**The need.** An argon plasma burns between two equal plates, driven at 13.56 MHz. In front of each plate lies a sheath, a layer almost empty of electrons, and its mean voltage sets the energy with which ions strike if they cross without collisions. That voltage is hard to measure directly. The voltage amplitude between the plates is easy to measure, and if each sheath just closes once per cycle, the mean sheath voltage is 3/8 of it.

Choose the amplitude $J_1$ of the current density so that

- incomplete closing raises the factor 3/8 by no more than 5 %;
- the voltage amplitude stays below the generator's limit of 2000 V.

**What fixes the closing.** The sheath edge swings by $\pm s_0$ about a mean thickness $S$. With $r=S/s_0=1$ the sheath just closes; with larger $r$ it stays open. Warm electrons can climb a small remaining voltage $V_a$, so they reach the plate without full closing. Each curve gives their chance of doing so, averaged over a cycle, for an electron temperature $T_e$ of 3 V. Each dashed line gives the chance needed to balance the arriving ions, whose mass is $M$ ($m$ is the electron mass). The plasma settles where curve and line cross.

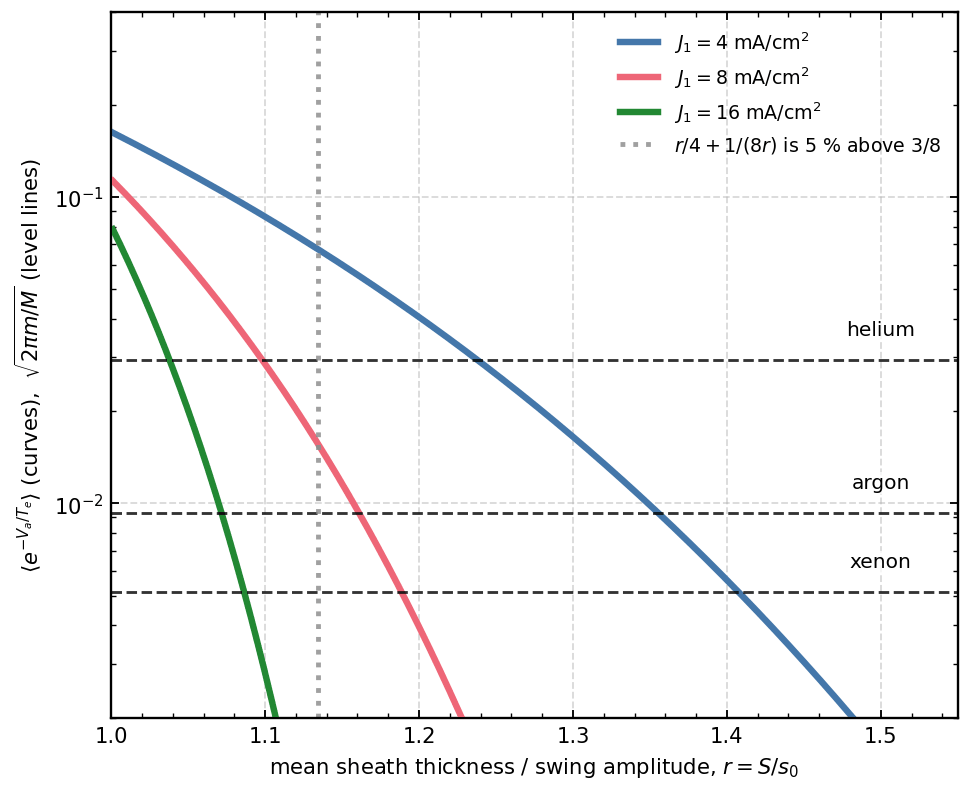

**Test the drawn currents.** Follow the argon line from the left. It meets the green curve before the dotted limit, and the salmon and blue curves after it. Of the three currents, only 16 mA/cm² meets the first demand.

Now the voltage. In this model, with uniform ions at a fixed density of $2\times10^{9}$ cm⁻³, the amplitude is

$$V_1\approx 620\ \text{V}\times\left(\frac{J_1}{8\ \text{mA/cm}^2}\right)^2 r .$$

The square appears because a doubled current doubles both the swing and the sheath thickness. At 16 mA/cm² this already exceeds 2400 V with $r=1$. None of the drawn currents will do, so the setting must lie between salmon and green.

**Interpolate with physics.** The swing $s_0$ is proportional to $J_1$, so the product $(r-1)J_1$ measures the gap $S-s_0$ left at the moment of closest approach. On the salmon curve, argon gives $r\approx1.16$ and a product of $0.16\times8=1.28$ mA/cm². Work out the same product for the green crossing: it is a little smaller. A larger swing carries the edge past its closest point in a smaller part of the cycle, so the sheath must come somewhat closer to let enough electrons through.

Between these two currents, the salmon product is therefore a cautious estimate:

$$r-1\lesssim\frac{1.28\ \text{mA/cm}^2}{J_1}.$$

The dotted line stands at $r=1.134$, which requires

$$J_1\ge\frac{1.28}{0.134}\approx9.6\ \text{mA/cm}^2 .$$

From above, the generator sets the bound. With $r\approx1.11$,

$$J_1\le 8\sqrt{\frac{2000}{620\times1.11}}\approx13.6\ \text{mA/cm}^2 .$$

**The choice: 12 mA/cm².** It lies near the middle of the window.

| Demand | Value at 12 mA/cm² | Limit | Margin |
|---|---|---|---|
| opening $r$ | at most about 1.107 | 1.134 | 0.027 |
| rise of the factor 3/8 | about 3.9 % | 5 % | 1.1 percentage points |
| voltage amplitude | about 1550 V | 2000 V | 450 V |

The second row follows from the factor for an open sheath, $r/4+1/(8r)$, which is 0.390 at $r=1.107$.

The 5 % is a budget for the opening alone; an ion density that falls towards the plate shifts the factor too. And if turning up the current also raises the density, both bounds must be worked out again.

**Change the gas.** Can the same setting serve xenon? Heavier ions arrive more slowly, so fewer electrons are needed to balance them, and the sheath stays further open. Read where the salmon curve meets the xenon line, subtract 1 and multiply by 8/12. The new opening still falls to the left of the dotted line, but the margin in $r$ shrinks to less than 0.01. For regular work with xenon, move the current up to 13 mA/cm²: the voltage limit still leaves room for it.